Volta potentials and the contact potential difference, with patch fields between Cu(111) and Cu(110) grains

1. What I want and what I assume

I want the difference of electrostatic potential between points just outside two conductors in electronic contact, expressed through their work functions. Then I want to apply it to one piece of copper whose flat surface shows grains of two orientations, where the same difference drives an electric field in the vacuum above the surface.

Conventions. The elementary charge e is positive and an electron carries −e. F = N_A e. Chemical potentials and work functions Φ are molar energies; the work function per electron is W = Φ/N_A, so W/e = Φ/F. An electron at rest in vacuum at zero electrostatic potential has energy zero, and the same zero serves for all bodies.

Three potentials belong to each conductor:

φ, the inner (Galvani) potential, is the mean electrostatic potential in the interior.
ψ, the outer (Volta) potential, is the macroscopic electrostatic potential just outside the surface.
χ = φ − ψ is the surface potential, the step across the surface dipole layer.

Premises:

(P1) All conductors have one uniform temperature and pressure and are surrounded by vacuum.
(P2) Electrons are in equilibrium within each conductor.
(P3) The excess charge that shifts ψ leaves the chemical potential μ of the electrons and the step χ unchanged.
(P4) "Just outside" means beyond the dipole layer, but at a height small compared with the lateral size of the surface region. The electron's own image energy is left out of ψ. Section 7 turns this into a condition on the height.

2. The electron's electrochemical potential in terms of the work function

The electrochemical potential μ̃ is the change of Gibbs energy per mole of electrons added to the conductor. I split off the electrostatic part belonging to the inner potential:

μ̃ = μ − Fφ.

The minus sign is that of the electron's charge. With φ = ψ + χ this becomes

μ̃ = μ − Fχ − Fψ.

A mole of electrons at rest just outside has energy −Fψ. The work function is the difference between this energy and the electrochemical potential inside:

Φ = −Fψ − μ̃.

I insert the previous line. The terms in ψ cancel, which leaves

Φ = −(μ − Fχ) = Fχ − μ.

By P3 the work function therefore does not depend on the charge state of the body. Solving its definition for μ̃ gives the form I need:

μ̃ = −Φ − Fψ.   (1)

The split into μ and φ contains a convention, because the value of a mean potential inside matter depends on how the mean is taken. Suppose I change that convention and φ rises by a constant c. Since μ̃ and ψ are unaffected, μ rises by Fc and χ rises by c. Then Fχ − μ changes by Fc − Fc = 0. Equation (1) thus contains Φ and ψ, neither of which depends on this convention.

3. Two conductors in contact

Let conductors A and B exchange electrons. Moving dn moles from B to A changes the Gibbs energy by (μ̃_A − μ̃_B) dn. At equilibrium this vanishes for either sign of dn, so

μ̃_A = μ̃_B.

With (1) on both sides,

−Φ_A − Fψ_A = −Φ_B − Fψ_B,

and hence

ψ_A − ψ_B = (Φ_B − Φ_A)/F.   (2)

This is the contact potential difference. The conductor with the smaller work function has the higher outer potential. If A and B are joined through a third conductor, the equality of μ̃ passes along the chain, and (2) holds unchanged.

I check the sign by counting charge. Take A and B initially uncharged, with both outer potentials zero, and let C be their mutual capacitance. Transferring n moles of electrons from B to A costs Φ_B per mole for removal and returns Φ_A per mole on arrival. It also builds up charges −nF on A and +nF on B. The energy change is

ΔG = n(Φ_B − Φ_A) + ½(nF)²/C.

Setting the derivative with respect to n to zero gives

nF/C = (Φ_A − Φ_B)/F.

Since A carries −nF, the potential difference is ψ_A − ψ_B = −nF/C = (Φ_B − Φ_A)/F. This agrees with (2). The second derivative F²/C is positive, so the stationary point is a minimum.

4. Two orientations of the same metal

Now I take A and B to be two grains of copper in contact, both unstrained and of the same composition. Their bulk chemical potentials are equal, μ_A = μ_B. Equality of μ̃ = μ − Fφ then gives φ_A = φ_B: there is no inner potential difference between the grains.

The work functions can still differ, because Φ = Fχ − μ contains the surface step:

Φ_A − Φ_B = F(χ_A − χ_B).

Equation (2) becomes

ψ_A − ψ_B = χ_B − χ_A.

I can read this as a closed path. Starting outside grain B, I enter through its surface and the potential rises by χ_B. I cross the interior with no net change, leave through grain A and lose χ_A. The potential has changed by χ_B − χ_A. An electrostatic field does no net work on a closed path, so the return through the vacuum must change the potential by the opposite amount. If the two steps differ, there must be an electric field outside the metal. This is the patch field.

5. The patch field above alternating stripes

Model geometry. The surface is the plane z = 0 with vacuum at z > 0. It consists of long parallel stripes of equal width a, alternately of orientation 1 and orientation 2. I give label 1 to the orientation with the smaller work function, so that

Δ = ψ_1 − ψ_2 = (Φ_2 − Φ_1)/F > 0.

The dipole layer is treated as infinitely thin. The boundary values are then ψ_1 for 0 < x < a and ψ_2 for −a < x < 0, and this pair of stripes repeats along x. No other electrodes are present, and I require the potential to stay bounded as z grows.

With ψ_m = (ψ_1 + ψ_2)/2, the boundary function minus ψ_m is a square wave of height ±Δ/2. It is odd in x, so it has a sine series with coefficients

b_n = (1/a) ∫ from −a to a of [ψ(x,0) − ψ_m] sin(nπx/a) dx.

The two halves of the period contribute equally, which gives

b_n = (Δ/a) ∫ from 0 to a of sin(nπx/a) dx = (Δ/(nπ)) [1 − (−1)ⁿ].

Thus b_n = 2Δ/(nπ) for odd n and zero for even n. In vacuum the potential obeys Laplace's equation. The bounded solution that continues sin(nπx/a) upwards is sin(nπx/a) exp(−nπz/a), so

ψ(x,z) = ψ_m + (2Δ/π) Σ over odd n of (1/n) sin(nπx/a) exp(−nπz/a).

The series can be summed. I write θ = πx/a, u = πz/a and w = exp(−u + iθ), with |w| < 1 for z > 0. The sum is the imaginary part of

Σ over odd n of wⁿ/n = ½ ln[(1 + w)/(1 − w)].

The imaginary part of the logarithm is the argument of (1 + w)/(1 − w). This equals the argument of (1 + w)(1 − w*), where w* is the complex conjugate, because the two differ by the positive factor |1 − w|². Multiplying out,

(1 + w)(1 − w*) = 1 − |w|² + 2i Im w.

The real part is positive, so the argument is the principal arctangent of

sin θ / [(e^u − e^(−u))/2] = sin θ / sinh u.

The sum is therefore ½ arctan(sin θ/sinh u), and

ψ(x,z) = ψ_m + (Δ/π) arctan[ sin(πx/a) / sinh(πz/a) ].   (3)

As z → 0 the arctangent tends to +π/2 above stripe 1 and to −π/2 above stripe 2, which returns ψ_1 and ψ_2. As z → ∞ it tends to zero and the potential becomes ψ_m. The outer potential of an individual grain must therefore be taken close to that grain.

The field normal to the surface follows by differentiation:

E_z = −∂ψ/∂z = (Δ/a) sin θ cosh u / (sinh² u + sin² θ).   (4)

Above the middle of stripe 1, where sin θ = 1, the denominator is cosh² u and

E_z = Δ / [a cosh(πz/a)].

The field points away from the metal there and has the value Δ/a at the surface. Above the middle of stripe 2 it has the opposite sign. At z → 0 and general x, (4) becomes Δ/(a sin θ). The macroscopic field inside the metal is zero, so Gauss's law gives the excess surface charge density ε0Δ/(a sin θ). It is positive on the stripes with the smaller work function and negative on the others. Its growth without bound towards a stripe edge follows from the discontinuous boundary values of the model.

6. How much of the outer potential is lost with height

Above the middle of stripe 1 I compare ψ with its surface value ψ_1 = ψ_m + Δ/2. The loss is

L(z) = Δ/2 − (Δ/π) arctan(1/sinh u).

For positive s, arctan(1/s) = π/2 − arctan s. Hence

L(z) = (Δ/π) arctan(sinh u), with u = πz/a.

The derivative of arctan(sinh u) is cosh u/(1 + sinh² u) = 1/cosh u, which is at most 1. The function vanishes at u = 0, so it is at most u, and

L(z) ≤ Δz/a.   (5)

By the symmetry of (3), the potential above the middle of stripe 2 exceeds ψ_2 by the same L(z). Equation (5) sets the upper side of the height condition: z must be small compared with a.

7. The image energy and the lower side of the condition

An electron used to explore the outer potential also attracts charge in the metal. For a plane conductor the field of this induced charge is that of an image charge +e at depth z, a distance 2z from the electron. The attraction has magnitude

e²/[4πε0(2z)²] = e²/(16πε0z²).

The work needed to remove the electron from height z to infinity against this force is

∫ from z to ∞ of e²/(16πε0s²) ds = e²/(16πε0z).

I write K = e²/(16πε0), so the image energy is −K/z. The patch potentials do not alter this part: they fix the boundary values in the absence of the electron, while the field added by the electron and its induced charge has zero potential on the plane. By linearity the two fields add, and so do their forces. The electron's potential energy is

U(x,z) = −eψ(x,z) − K/z.   (6)

The value wanted for stripe j is −eψ_j. Above the middle of stripe 1 the deviation is U + eψ_1 = eL − K/z. Above the middle of stripe 2 it is U + eψ_2 = −eL − K/z. In both cases its magnitude is at most eL + K/z, and by (5)

|deviation| ≤ eΔz/a + K/z.   (7)

The first term grows with height and the second falls. Setting the derivative of the right side to zero, eΔ/a − K/z² = 0, gives

z* = √(Ka/(eΔ)).   (8)

The second derivative of the right side is positive, so z* minimises the bound. The two terms are equal there, and

|deviation at z*| ≤ 2√(KeΔ/a).   (9)

This gives "just outside" a definite meaning for an electron as explorer. If a deviation δ is acceptable, (9) guarantees it at z* whenever

a ≥ 4KeΔ/δ².

For wider and wider stripes z* grows as √a, the ratio z*/a falls as 1/√a, and the bound (9) tends to zero. The height then becomes large on the scale of the image energy while staying small on the scale of the grain. In this limit the outer potential of a grain agrees with the definition in P4.

8. The null voltage of a Kelvin probe

Let a plane probe P with a uniform surface face the sample S across a vacuum gap d. A voltage source connects them. I define V as the inner potential of the sample's terminal minus that of the probe's terminal, both terminals being of the same metal. Each terminal is in electronic equilibrium with its electrode. The terminals have equal μ, so

V = −(μ̃_S − μ̃_P)/F.

For a sample with one uniform surface, (1) gives μ̃_S − μ̃_P = −(Φ_S − Φ_P) − F(ψ_S − ψ_P), and therefore

ψ_S − ψ_P = V + (Φ_P − Φ_S)/F.

At V = 0 this is (2). The field in the gap vanishes when ψ_S = ψ_P, which requires

V_0 = (Φ_S − Φ_P)/F.   (10)

With this polarity the null voltage is the negative of the contact potential difference ψ_S − ψ_P at V = 0. If the voltage is counted as probe relative to sample, its sign reverses and it equals that difference.

For the striped sample I let the probe cover a whole number of periods and leave out edge effects. I average Laplace's equation over one period in x. The average of ∂²ψ/∂x² vanishes, because ∂ψ/∂x has the same value at both ends of the period. The averaged potential then has zero second derivative in z. It runs linearly from ψ_m at the sample to ψ_P at the probe. The mean charge per area on the probe is

σ_P = ε0(ψ_P − ψ_m)/d.

When d is varied at fixed V, this charge changes unless ψ_P = ψ_m. At ψ_P = ψ_m it is zero for every gap, and no net current flows to the probe.

Each stripe obeys μ̃_S = −Φ_j − Fψ_j with the same μ̃_S. Averaging over the two equal areas gives μ̃_S = −Φ_m − Fψ_m, where Φ_m = (Φ_1 + Φ_2)/2. The steps that led to (10) now give

V_0 = (Φ_m − Φ_P)/F.   (11)

The probe that spans many stripes thus returns the area mean of the work function, although the patch field between the stripes persists.

9. Numerical illustration: Cu(111) and Cu(110) stripes

I take a model copper surface with assumed work functions of 4.9 eV for the (111) stripes and 4.5 eV for the (110) stripes. The stripe width is set to a = 0.02 mm. The probe has a uniform Cu(100) surface, for which I use the compiled work function of 4.73 eV (Patra 2017, temperature not stated). The results below belong to this model.

The (110) stripes have the smaller work function and take label 1. Equation (2) gives

Δ = ψ_1 − ψ_2 = 0.400 V.

The normal field at the surface in the middle of a (110) stripe is Δ/a = 2.00 × 10⁴ V/m, directed away from the metal. At a height equal to one stripe width, the potential above the middle of that stripe exceeds the mean ψ_m by 11.0 mV, compared with 200 mV at the surface.

For the electron as explorer, K = 0.360 eV nm. Equation (8) puts the height of the smallest bound at z* = 134 nm, which is 0.00671 of the stripe width. There the image energy has magnitude 2.68 meV, and by (9) the total deviation from −eψ_j is at most 5.37 meV.

At what height does the electron's potential energy come closest to the value −eψ_2 above the middle of a (111) stripe? The plot shows the magnitude of the deviation, eL + K/z, and its two parts against height, for a = 0.02 mm and Δ = 0.400 V. The image energy dominates at small heights and the patch field at large ones, and the total is smallest close to z*, where the two parts cross.

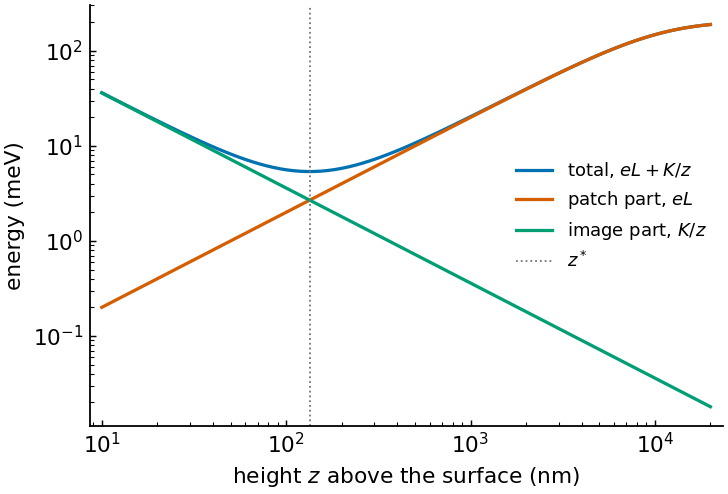

With V counted as sample relative to probe, the null voltages are:

uniform (111) sample: V_0 = 0.170 V
uniform (110) sample: V_0 = −0.230 V
striped sample, from (11): V_0 = −0.0300 V

The first two differ by Δ, and the third is their mean.